\section*{Double-gated p-channel 4H-SiC JFET: limits and scaling}

\subsection*{1. Model and current law}

\textbf{Geometry.} A p-type layer fills $-a<y<a$ between two n$^+$ gates tied together. The source is at $x=0$, the drain at $x=L$, the device width is $Z$.

\textbf{Signs.} $V=V_S-V_D\ge 0$ is the source-to-drain voltage. $V_{GS}\ge 0$ reverse-biases the gate junctions, and $U=V_{bi}+V_{GS}$. The current $I$ is positive from source to drain inside the channel. $V_c(x)$ is the source potential minus the local channel potential; it runs from 0 to $V$. The elementary charge is $q>0$.

\textbf{Premises.}
\begin{itemize}
\item Uniform acceptor density $N_A$, no donors in the channel, Boltzmann statistics for holes, stationary bias.
\item Abrupt depletion edges; the whole junction voltage drops on the channel side.
\item Gradual channel: in the depletion layers Poisson's equation keeps its transverse term alone, and $L\gg a$.
\item Constant hole mobility $\mu$; no gate current and no contact resistance.
\end{itemize}

\textbf{Ionisation.} Let the acceptor level lie $E_A$ above the valence band edge, with degeneracy $g$ and valence-band density of states $N_v$. The occupied acceptor density is
\begin{equation}
N_A^-=\frac{N_A}{1+p/K},\qquad K=\frac{N_v}{g}\,e^{-E_A/kT}.
\end{equation}
In the neutral channel $p=N_A^-=p_0$, so the ionised fraction $f=p_0/N_A$ obeys
\begin{equation}
\frac{f^2}{1-f}=\frac{K}{N_A},\qquad
f=\frac{K}{2N_A}\left(\sqrt{1+\frac{4N_A}{K}}-1\right).
\end{equation}
In the depletion layers $p/K\to0$, hence $N_A^-\to N_A$. Two densities therefore enter: $N_A$ sets the electrostatics, $p_0=fN_A$ the conduction.

\textbf{Depletion width.} The space charge is $-qN_A$. Two integrations of $\phi''=qN_A/\varepsilon_s$ from the depletion edge to the gate give $qN_Ah^2/(2\varepsilon_s)=U+V_c$, or
\begin{equation}
h=a\sqrt{\frac{U+V_c}{V_P}},\qquad V_P=\frac{qN_Aa^2}{2\varepsilon_s}.
\end{equation}
The channel is open at the source for $0\le U<V_P$.

\textbf{Current.} The conducting thickness is $2(a-h)$, so
\begin{equation}
I=2q\mu p_0Z\,(a-h)\,\frac{dV_c}{dx}.
\end{equation}
$I$ does not depend on $x$. Integration over the channel gives
\begin{equation}
I=G_0\left\{V-\frac{2}{3}\,\frac{(V+U)^{3/2}-U^{3/2}}{V_P^{1/2}}\right\},
\qquad G_0=\frac{2aq\mu p_0Z}{L}.
\end{equation}

\textbf{Saturation.} $dI/dV=G_0\left[1-\sqrt{(U+V)/V_P}\right]$ vanishes at
\begin{equation}
V_{sat}=V_P-U,
\end{equation}
where $h=a$ at the drain. The second derivative is negative, so this is a maximum. For $V>V_{sat}$ one further premise is made: the excess voltage drops over a pinched section much shorter than $L$, and $I$ stays at $I_{sat}$.

\subsection*{2. Dimensional analysis}

The electrostatic inputs are $a$, $qN_A/\varepsilon_s$, $U$ and $V$. They contain two independent dimensions, length and voltage, and so form two groups:
\begin{equation}
u=U/V_P,\qquad v=V/V_P.
\end{equation}
The current enters through $IL/(2q\mu p_0Za)=I/G_0$, which is a voltage. Hence $I=I_0F(u,v)$ with
\begin{equation}
I_0=G_0V_P=\frac{q^2\mu fN_A^2a^3Z}{\varepsilon_sL},\qquad
F=v-\tfrac23\left[(u+v)^{3/2}-u^{3/2}\right].
\end{equation}
At saturation $v=1-u$ and
\begin{equation}
F_{sat}=\tfrac13-u+\tfrac23u^{3/2}=\tfrac13(1-\sqrt u)^2(1+2\sqrt u).
\end{equation}
At fixed $u$ and $f$, the saturation current scales as $N_A^2a^3Z/L$. Incomplete ionisation multiplies all currents by $f$ and leaves $V_{sat}$ unchanged at given $U$.

\subsection*{3. Drain voltage}

\textbf{Small $v$, fixed $u>0$.}
\begin{equation}
F=(1-\sqrt u)\,v-\frac{v^2}{4\sqrt u}+\frac{v^3}{24u^{3/2}}+\dots
\end{equation}
The series converges for $v<u$, because $\sqrt{u+v}$ has its branch point at $v=-u$. The first two terms are equal in size at
\begin{equation}
v_*=4\sqrt u\,(1-\sqrt u),\qquad \frac{v_*}{1-u}=\frac{4\sqrt u}{1+\sqrt u}.
\end{equation}
To leading order the chord conductance has fallen by the fraction $v/v_*$. For $u>1/9$ the point $v_*$ lies beyond saturation.

\textbf{$v\gg u$.} Expansion in $u$ gives
\begin{equation}
F=v-\tfrac23v^{3/2}-u\sqrt v+O(u^{3/2}).
\end{equation}
The two expansions hand over at $v=u$, that is $V=U$. This point precedes saturation if $u<1/2$.

\textbf{Near saturation.} With $s=1-u-v$,
\begin{equation}
F=F_{sat}-\frac{s^2}{4}-\frac{s^3}{24}-\dots
\end{equation}

\textbf{Knee.} The ohmic line $(1-\sqrt u)v$ reaches $F_{sat}$ at
\begin{equation}
v_k=\tfrac13(1-\sqrt u)(1+2\sqrt u),\qquad
\frac{v_k}{1-u}=\frac{1+2\sqrt u}{3(1+\sqrt u)}.
\end{equation}
The ratio rises from $1/3$ at $u=0$ towards $1/2$ at $u\to1$.

\subsection*{4. Gate voltage}

\textbf{Wide-open channel, $u\to0$.} $F_{sat}=\frac13-u+\frac23u^{3/2}$: the current falls linearly with $U$, and the last term is the leading correction.

\textbf{Near cutoff.} With $t=1-u$,
\begin{equation}
F_{sat}=\frac{t^2}{4}+\frac{t^3}{24}+\dots,\qquad
I_{sat}\simeq\frac{G_0}{4V_P}\,(V_{off}-V_{GS})^2,\qquad V_{off}=V_P-V_{bi}.
\end{equation}

\textbf{Crossover.} The asymptotes $\frac13-u$ and $\frac14(1-u)^2$ meet where $u^2+2u-\frac13=0$:
\begin{equation}
u_c=\frac{2}{\sqrt3}-1.
\end{equation}

\textbf{Error of the square law.}
\begin{equation}
\frac{t^2/4}{F_{sat}}=\frac{3(1+\sqrt u)^2}{4(1+2\sqrt u)}.
\end{equation}
This rises monotonically from $3/4$ at $u=0$ to 1 at $u\to1$.

\textbf{Transconductance.} $dF_{sat}/du=-(1-\sqrt u)$, so $-dI_{sat}/dV_{GS}=G_0(1-\sqrt u)$. It equals the ohmic drain conductance at the same gate voltage.

\subsection*{5. Half-width at fixed $U$}

The channel closes at $a_c=\sqrt{2\varepsilon_sU/(qN_A)}$, and $u=(a_c/a)^2$. Insertion in $I_0F_{sat}$ gives
\begin{equation}
I_{sat}=\frac{q^2\mu fN_A^2Z}{3\varepsilon_sL}\,(a-a_c)^2(a+2a_c).
\end{equation}
\begin{itemize}
\item $a\gg a_c$: $I_{sat}\propto a^3(1-3a_c^2/a^2+\dots)$.
\item $a=a_c(1+\eta)$, $\eta\ll1$: $I_{sat}\propto a_c^3\,\eta^2(1+\eta/3)$.
\item The terms $\eta^2$ and $\eta^3/3$ are equal at $\eta=3$: the crossover is $a=4a_c$.
\end{itemize}
The local exponent measures the sensitivity to layer thickness:
\begin{equation}
\frac{d\ln I_{sat}}{d\ln a}=\frac{3a(a+a_c)}{(a-a_c)(a+2a_c)}.
\end{equation}

\subsection*{6. Doping and temperature}

\textbf{Ionisation regimes.}
\begin{equation}
f\simeq1-\frac{N_A}{K}\quad(N_A\ll K),\qquad
f\simeq\sqrt{\frac{K}{N_A}}-\frac{K}{2N_A}\quad(N_A\gg K).
\end{equation}
The leading terms meet at $N_A=K$, where $f=(\sqrt5-1)/2$. Differentiating $f^2/(1-f)=K/N_A$ gives
\begin{equation}
\frac{d\ln f}{d\ln K}=\frac{1-f}{2-f},\qquad
\frac{d\ln I_0}{d\ln N_A}=2-\frac{1-f}{2-f}=\frac{3-f}{2-f},
\end{equation}
the second at constant $\mu$. The doping exponent of $I_0$ passes from 2 (full ionisation) to $3/2$ (weak ionisation).

\textbf{Opening threshold.} At fixed $U$ and $a$ the channel opens at $N_c=2\varepsilon_sU/(qa^2)$, and $u=N_c/N_A$. For $N_A\gg N_c$ and $N_A\gg K$,
\begin{equation}
I_{sat}\simeq\frac{q^2\mu Za^3}{3\varepsilon_sL}\,K^{1/2}N_A^{3/2}
\left(1-\frac12\sqrt{\frac{K}{N_A}}\right)\left(1-\frac{3N_c}{N_A}\right),
\end{equation}
with the leading correction of each factor. If $N_c>K$, every open channel has $N_A>K$.

\textbf{Temperature.} For a parabolic band $N_v\propto T^{3/2}$. With constant $E_A$ and $g$,
\begin{equation}
\frac{d\ln p_0}{d\ln T}=\frac{1-f}{2-f}\left(\frac32+\frac{E_A}{kT}\right).
\end{equation}
For $f\to0$ the activation energy of $p_0$ is thus $E_A/2$, apart from the power of $T$.

\subsection*{7. Channel length: where the gradual picture ends}

Put $\xi=x/L$, $v_c=V_c/V_P$ and $r=\sqrt{u+v_c}$. At saturation $(1-r)\,dv_c/d\xi=F_{sat}$, so
\begin{equation}
\frac{d^2v_c}{d\xi^2}=\frac{F_{sat}^2}{2r(1-r)^3}\simeq\frac{\sqrt{F_{sat}}}{2(1-\xi)^{3/2}}\quad(\xi\to1).
\end{equation}
The last step uses $F_{sat}(1-\xi)\simeq(1-r)^2$. Define the crossover by equality of the longitudinal term $d^2V_c/dx^2$ and the transverse term $qN_A/\varepsilon_s=2V_P/a^2$. It lies at a distance
\begin{equation}
\delta=\left(\frac{a^4F_{sat}}{16L}\right)^{1/3}
\end{equation}
from the drain end. Hence $\delta/L\propto(a/L)^{4/3}$ at fixed $u$.

\subsection*{8. Numbers for a p-channel 4H-SiC model}

\textbf{Given.} $T$ = 300 K, $N_A$ = 10¹⁷ cm$^{-3}$, $a$ = 300 nm, $L$ = 5000 nm, $Z$ = 0.1 cm.

\textbf{Compiled value.} Band gap $E_g$ = 3.26 eV (Deguchi 2016), temperature not stated; it is assumed to apply at the given $T$.

\textbf{Assumed.} Relative permittivity 9.7, $E_A$ = 0.2 eV, $g$ = 4, $N_v$ = 2.5 × 10¹⁹ cm$^{-3}$, $\mu$ = 50 cm$^2$/(V\,s), and a gate Fermi level $\delta_n$ = 0.1 eV below the conduction band edge. The results below are therefore those of the model.

\textbf{Ionisation.} $K$ = 2.73 × 10¹⁵ cm$^{-3}$, $f$ = 0.152, $p_0$ = 1.52 × 10¹⁶ cm$^{-3}$. The local exponents are 1.54 for $I_0$ against $N_A$ and 4.24 for $p_0$ against $T$.

\textbf{Voltages.} The Fermi levels of the separate regions give
\begin{equation}
qV_{bi}=E_g-kT\ln\frac{N_v}{p_0}-\delta_n.
\end{equation}
Hence $V_{bi}$ = 2.97 V, $V_P$ = 8.39 V and $V_{off}$ = 5.43 V. The channel is open at $V_{GS}=0$. Had $p_0$ replaced $N_A$ in $V_P$, the result would be 1.28 V, less than $V_{bi}$, and the channel would wrongly appear closed.

\textbf{Output curves.} $G_0$ = 0.00146 A/V. The last column is the square-law current divided by $I_{sat}$; $V_k=v_kV_P$.

\begin{tabular}{cccccc}
$V_{GS}$ (V) & $u$ & $V_{sat}$ (V) & $V_k$ (V) & $I_{sat}$ (A) & ratio\\
\hline
0 & 0.354 & 5.43 & 2.48 & 0.00147 & 0.871\\
2 & 0.592 & 3.43 & 1.64 & 5.53 × 10⁻⁴ & 0.925\\
4 & 0.830 & 1.43 & 0.702 & 9.12 × 10⁻⁵ & 0.971\\
\end{tabular}

How does the gate voltage change the current and the onset of saturation? The curves show $I$ against $V$ for the three gate voltages of the table, with $T$ = 300 K, $N_A$ = 10¹⁷ cm$^{-3}$, $a$ = 300 nm, $L$ = 5000 nm and $Z$ = 0.1 cm held fixed; beyond $V_{sat}$ the current is kept at $I_{sat}$, as premised. Raising $V_{GS}$ from 0 to 4 V moves the saturation point from 5.43 V down to 1.43 V and lowers $I_{sat}$ by a factor of 16.

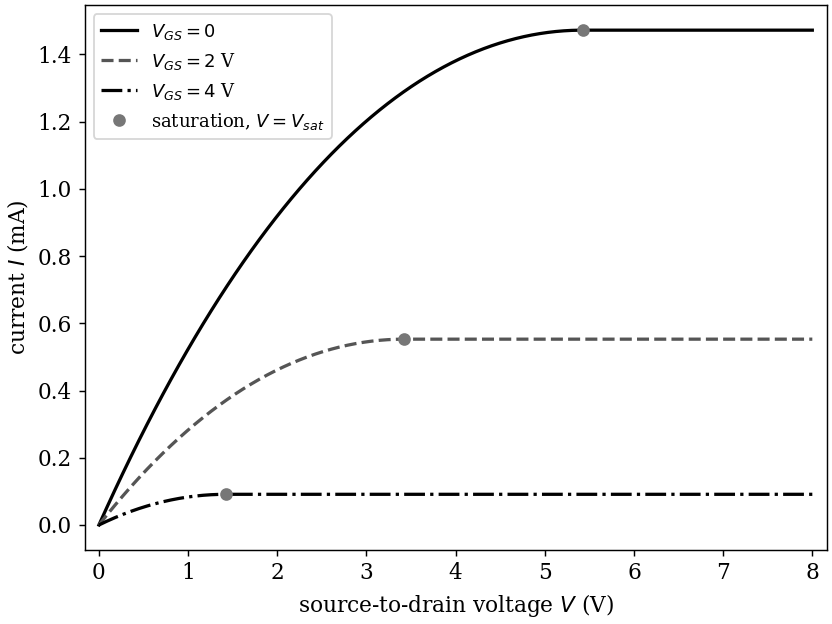

\textbf{Small drain voltage.} At $V_{GS}=0$ and $V$ = 1 V the ohmic term gives 5.93 × 10⁻⁴ A, the first two terms 5.19 × 10⁻⁴ A, and the full law 5.23 × 10⁻⁴ A.

\textbf{Crossovers at $V_{GS}=0$.}
\begin{itemize}
\item Drain: the expansions hand over at $V=U$ = 2.97 V, before saturation. The voltage $v_*V_P$ = 8.09 V lies beyond it.
\item Gate: $u_cV_P$ = 1.30 V is below $V_{bi}$, so every $V_{GS}\ge0$ lies on the cutoff side of $u_c$.
\item Half-width: $a_c$ = 178 nm and $a<4a_c$, so the quadratic term leads. The local exponent is 5.39.
\item Doping: $N_c$ = 3.54 × 10¹⁶ cm$^{-3}$ exceeds $K$. Raising $N_A$ at this $U$ and $a$ opens the channel when $N_A$ is already above $K$.
\item Length: $\delta$ = 23.0 nm, or $\delta/L$ = 0.00460.
\end{itemize}